# Why does the etch per cycle carry half the activation energy of parabolic oxidation?

## Question

I am modelling thermal atomic layer etching of TiN with ozone and HF at 200 to 250 °C. In each cycle, ozone converts the top of bare TiN into TiO₂. HF then removes all of that TiO₂ and leaves bare TiN for the next cycle. The oxide grows parabolically, $x^2=Bt$, and $B$ has the activation energy $E_B$.

When I keep the ozone exposure fixed and plot the logarithm of the TiN etch per cycle against $1/T$, my model gives a slope that belongs to $E_B/2$, not $E_B$. Where does the half come from? Can it be derived in two ways, so that it does not hang on one treatment of the diffusion?

## Answer

The etch per cycle is

$$h=\frac{V_{\rm TiN}}{V_{\rm TiO_2}}\sqrt{Bt},\qquad E_h=\frac{E_B}{2}.$$

The exposure time enters as $Bt$, and the depth is proportional to the square root of that product. Heating therefore acts on the depth through $\sqrt B$. The first derivation below obtains this from a continuum flux balance. The second counts the hops of single oxygen atoms and uses neither Fick's law nor a differential equation for the thickness.

### Conventions and the titanium balance

- $x$ is the TiO₂ thickness at the end of an ozone exposure of duration $t$, and $h$ is the thickness of TiN lost in the cycle.
- $V_{\rm TiN}$ and $V_{\rm TiO_2}$ are molar volumes. Each formula unit contains one Ti atom.
- "Fixed exposure" means the same duration $t$ and the same ozone partial pressure at every temperature.
- With $\beta=1/(k_BT)$, the apparent activation energy of a quantity $Q$ is

$$E_Q=-\frac{\partial \ln Q}{\partial\beta}.$$

A quantity that grows on heating has a positive $E_Q$.

The film is planar and keeps its lateral area. Titanium stays in the solid during the ozone step, and HF removes TiO₂ but no TiN. Per unit area, the titanium in the oxide equals the titanium taken from the nitride:

$$\frac{h}{V_{\rm TiN}}=\frac{x}{V_{\rm TiO_2}}\quad\Longrightarrow\quad h=r\,x,\qquad r=\frac{V_{\rm TiN}}{V_{\rm TiO_2}}.$$

I take $r$ as independent of temperature. Both derivations use this balance. They differ in how they find $x$ and in how they extract the energy.

### Derivation 1: flux balance in the continuum

Let mobile oxygen diffuse through the oxide with diffusion coefficient $D$. Measure $y$ from the gas side, in a frame fixed to the oxide. Ozone holds the mobile oxygen concentration at $c_s$ at $y=0$. The reaction at the buried interface is fast enough to hold it at zero at $y=x$.

**Step 1: the flux.** In the quasi-steady state the concentration obeys $d^2c/dy^2=0$. With the two boundary values,

$$c(y)=c_s\left(1-\frac{y}{x}\right),\qquad J=-D\frac{dc}{dy}=\frac{Dc_s}{x}.$$

**Step 2: the growth rate.** Let $n$ be the number of Ti atoms per volume of TiO₂, and let $z$ mobile oxygen atoms be needed to convert one Ti site. This $z$ includes any oxygen that leaves with the nitrogen. Growth by $dx$ then consumes $zn\,dx$ oxygen atoms per area, so

$$zn\frac{dx}{dt}=\frac{Dc_s}{x}.$$

Define

$$B=\frac{2Dc_s}{zn}.$$

The growth law becomes

$$\frac{dx}{dt}=\frac{B}{2x}.$$

**Step 3: integration from bare TiN.** The exposure starts with $x=0$. At constant temperature and ozone pressure, $B$ is constant during the exposure, and

$$\int_0^x 2x'\,dx'=\int_0^t B\,dt'\quad\Longrightarrow\quad x^2=Bt.$$

The titanium balance turns this into $h=r\sqrt{Bt}$.

**Step 4: the energy.** Take the logarithm:

$$\ln h=\ln r+\tfrac12\ln B+\tfrac12\ln t.$$

At fixed exposure, $r$ and $t$ do not change with $\beta$. Therefore

$$E_h=-\frac{\partial\ln h}{\partial\beta}=-\frac12\frac{\partial\ln B}{\partial\beta}=\frac{E_B}{2}.$$

The definition of $B$ also shows what $E_B$ contains. With $z$ and $n$ independent of temperature,

$$E_B=E_D+E_{c_s},\qquad E_h=\frac{E_D+E_{c_s}}{2}.$$

So $E_h$ is half the diffusion energy when $c_s$ does not vary with temperature. Otherwise the temperature dependence of the oxygen uptake enters with the same factor of one half.

### Derivation 2: counting hops and layers

Now divide the oxide into layers of thickness $a$. An oxide of $m$ layers has planes $k=0,1,\dots,m$. Plane 0 faces the gas, and plane $m$ is the interface with TiN. A mobile oxygen atom hops to the next plane at rate $\Gamma$ in each of the two directions. An atom that reaches plane $m$ reacts there, and one that returns to plane 0 rejoins the supply held up by ozone.

**Step 1: the chance to get through.** Let $p_k$ be the probability that an atom on plane $k$ reaches plane $m$ before plane 0. Its next hop goes either way with equal probability, so for $0<k<m$

$$p_k=\tfrac12\left(p_{k-1}+p_{k+1}\right),\qquad p_0=0,\quad p_m=1.$$

This says that successive differences $p_{k+1}-p_k$ are equal. There are $m$ of them and they add up to 1, hence $p_k=k/m$. An atom that has just left the gas side sits on plane 1, and its chance to reach the TiN is

$$p_1=\frac1m.$$

**Step 2: the time for one layer.** Let ozone maintain $s$ mobile oxygen atoms per area on plane 0. Atoms enter plane 1 at the rate $s\Gamma$ per area, so in the steady state $s\Gamma/m$ per area and time reach the interface. One layer contains $\sigma=na$ Ti atoms per area and needs $z\sigma$ oxygen atoms. The time to go from $m$ to $m+1$ layers is

$$\Delta t_m=\frac{z\sigma}{s\Gamma/m}=\frac{m}{K},\qquad K=\frac{s\Gamma}{z\sigma}.$$

Each further layer takes longer in proportion to the number of layers already present.

**Step 3: the time for the whole oxide.** On bare TiN the first layer forms without diffusion through oxide, and I set its formation time to zero. The time to reach $N$ layers is then

$$t_N=\frac1K\sum_{m=1}^{N-1}m=\frac{N(N-1)}{2K}.$$

**Step 4: trading temperature for time.** Temperature enters this formula through $K$. If heating multiplies $K$ by some factor, every $t_N$ is divided by that factor. The layer number is thus a function of the product $Kt$:

$$Kt=\frac{N(N-1)}{2}.$$

At fixed depth, the speed $1/t_N$ has the full activation energy $E_K$. At fixed exposure, one has to ask how strongly $N$ responds to $Kt$. Interpolate $N$ smoothly between whole numbers with the same formula. Then

$$\frac{d\ln(Kt)}{d\ln N}=1+\frac{N}{N-1}=\frac{2N-1}{N-1}.$$

The depth is $h=raN$, with $r$ and $a$ independent of temperature. Its apparent energy is

$$E_h=E_K\,\frac{d\ln N}{d\ln(Kt)}=E_K\,\frac{N-1}{2N-1}\;\longrightarrow\;\frac{E_K}{2}\qquad(N\to\infty).$$

**Step 5: the link with $B$.** With $x=Na$, the walk gives

$$\frac{x^2}{t_N}=2Ka^2\,\frac{N}{N-1}\;\longrightarrow\;2Ka^2 .$$

In the limit of many layers the growth is parabolic with $B=2Ka^2$. Since $a$ does not depend on temperature, $E_K=E_B$. This gives $h=r\sqrt{Bt}$ and $E_h=E_B/2$ again.

The two constants also agree in magnitude. A walk with rate $\Gamma$ in each direction has $D=\Gamma a^2$, and the surface supply is $s=c_sa$. Hence

$$2Ka^2=\frac{2(c_sa)\Gamma a^2}{z\,na}=\frac{2Dc_s}{zn}=B.$$

### A model calculation

Here is the result in numbers, for a model nitride film. I use an exposure of 100 s and four assumed parameters:

- $E_B=$ 0.6 eV
- $B=$ 0.09 nm²/s at 200 °C
- $r=$ 0.6
- $a=$ 0.3 nm, used for the layer count

The values that follow belong to this model.

With $T_1$ and $T_2$ the two absolute temperatures, the Arrhenius law gives

$$B(T_2)=B(T_1)\exp\!\left[\frac{E_B}{k_B}\left(\frac1{T_1}-\frac1{T_2}\right)\right].$$

| Temperature (°C) | $B$ (nm²/s) | Oxide $x$ (nm) | TiN etch per cycle $h$ (nm) |
|---|---|---|---|
| 200 | 0.09 | 3 | 1.80 |
| 250 | 0.367 | 6.06 | 3.64 |

The parabolic constant rises by a factor of 4.08, and the etch per cycle by its square root, 2.02. The two etch depths give

$$E_h=\frac{k_B\ln(h_2/h_1)}{1/T_1-1/T_2},$$

which evaluates to 0.300 eV.

Now fix the depth instead. To reach at 200 °C the depth that 100 s gives at 250 °C, the exposure must last 408 s. The ratio of these two times, put into the same formula in place of $h_2/h_1$, returns 0.600 eV. That is the full $E_B$. The half thus belongs to the comparison at equal exposure, and the full value to the comparison at equal depth.

The change from equal exposure to equal depth can be read from the model's etch per cycle $h$, plotted against exposure time on logarithmic axes for 200 and 250 °C, with $E_B=$ 0.6 eV, $B(T_1)=$ 0.09 nm²/s and $r=$ 0.6 held fixed. Along the vertical line at 100 s the two curves lie a factor of 2.02 apart in depth. Along the horizontal line they lie a factor of 4.08 apart in time, which is the square of the first factor and so twice the distance on the logarithmic scale.

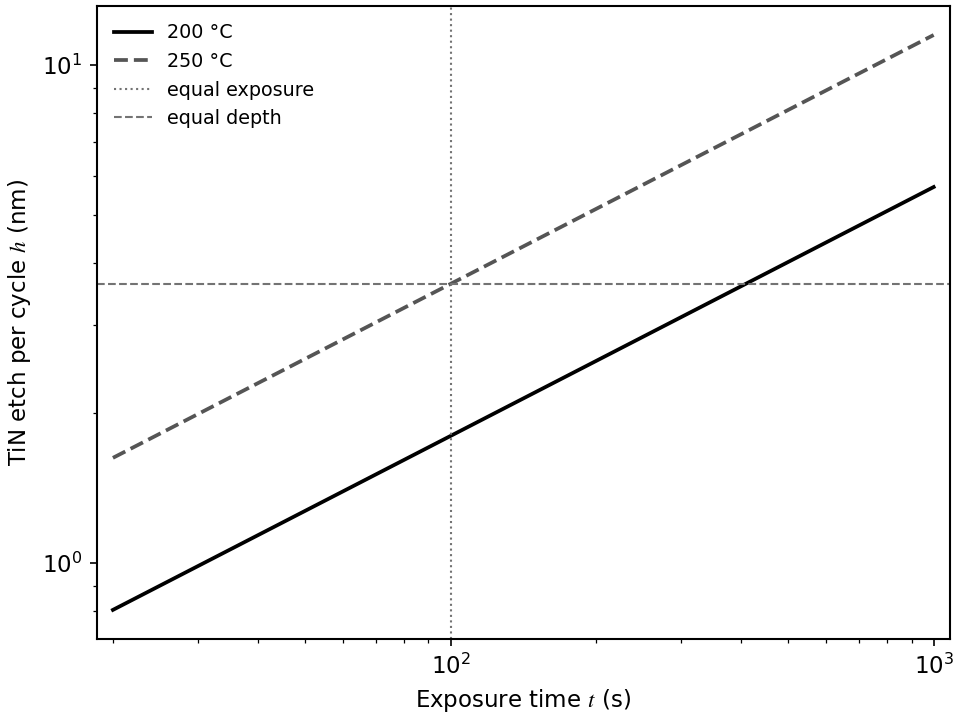

The layer count shows how the limit in Derivation 2 is approached. At the assumed spacing, the oxide grown at 200 °C corresponds to $N=x/a=$ 10. At that $N$ the expression $E_B(N-1)/(2N-1)$ is 0.284 eV, below $E_B/2$ as the formula requires.

### What each route assumes

**Both routes** assume the following.

1. The ozone step starts from bare TiN, and HF removes all the TiO₂ and no TiN.
2. The ratio $r$ is independent of temperature. If it varies, $\ln h=\ln r+\ln x$ adds a term $E_r=-\partial\ln r/\partial\beta$ to $E_h$.
3. Transport through the oxide, not the interface reaction, sets the rate.
4. The mobile oxygen is dilute. The linear profile stores $c_sx/2$ atoms per area, while the oxide has consumed $znx$. Their ratio is $c_s/(2zn)$, and the quasi-steady treatment takes it to be small.
5. Temperature, ozone pressure and the supply of mobile oxygen at the gas side are constant during the exposure.

**Derivation 1** assumes in addition that the oxide is a continuum with a local Fick's law and one diffusion coefficient throughout its thickness. It needs no statement about the size or direction of single hops.

**Derivation 2** assumes in addition that atoms hop independently between neighbouring planes of equal spacing, with equal rates in both directions. It sets the formation time of the first layer to zero, and it gives the half in the limit of many layers. It does not assume Fick's law.

Two of the common premises can be relaxed explicitly, which shows how the half depends on them.

**If HF leaves some oxide.** Let every ozone step start from the same residual thickness $x_0$ at all temperatures, and let HF return the oxide to $x_0$. Integrating $2x\,dx=B\,dt$ from $x_0$ gives

$$x^2=x_0^2+Bt,\qquad h=r(x-x_0).$$

Differentiation at fixed $t$ gives $E_x=E_BBt/(2x^2)$, and therefore

$$E_h=\frac{x}{x-x_0}E_x=\frac{E_B\,Bt}{2x(x-x_0)}.$$

With $Bt=(x-x_0)(x+x_0)$ this becomes

$$E_h=\frac{E_B}{2}\left(1+\frac{x_0}{x}\right).$$

A bare start, $x_0=0$, restores the half. A residue raises the apparent energy, and it approaches $E_B$ when the newly grown oxide is thin compared with $x_0$. In the model film at 200 °C, an assumed residue of 1 nm gives 0.395 eV.

**If the interface reaction also takes time.** Let the reaction consume oxygen at the rate $k_ic_i$ per area, where $c_i$ is the concentration at the interface. In the steady state this equals the diffusive flux $D(c_s-c_i)/x$. Eliminating $c_i$ gives

$$J=\frac{c_s}{x/D+1/k_i}.$$

With $zn\,dx/dt=J$ and a bare start, integration yields

$$t=\frac{x^2}{B}+\frac{x}{L},\qquad L=\frac{k_ic_s}{zn}.$$

Differentiate at fixed $t$ and write $A=B/L$:

$$E_h=\frac{xE_B+AE_L}{2x+A}.$$

For $x\gg A$, with $E_B$ and $E_L$ held finite, this tends to $E_B/2$. For $x\ll A$ it tends to $E_L$, the energy of the interface-limited rate. The diffusion-limited end of this growth law, reached from a bare surface at fixed exposure, therefore gives the half.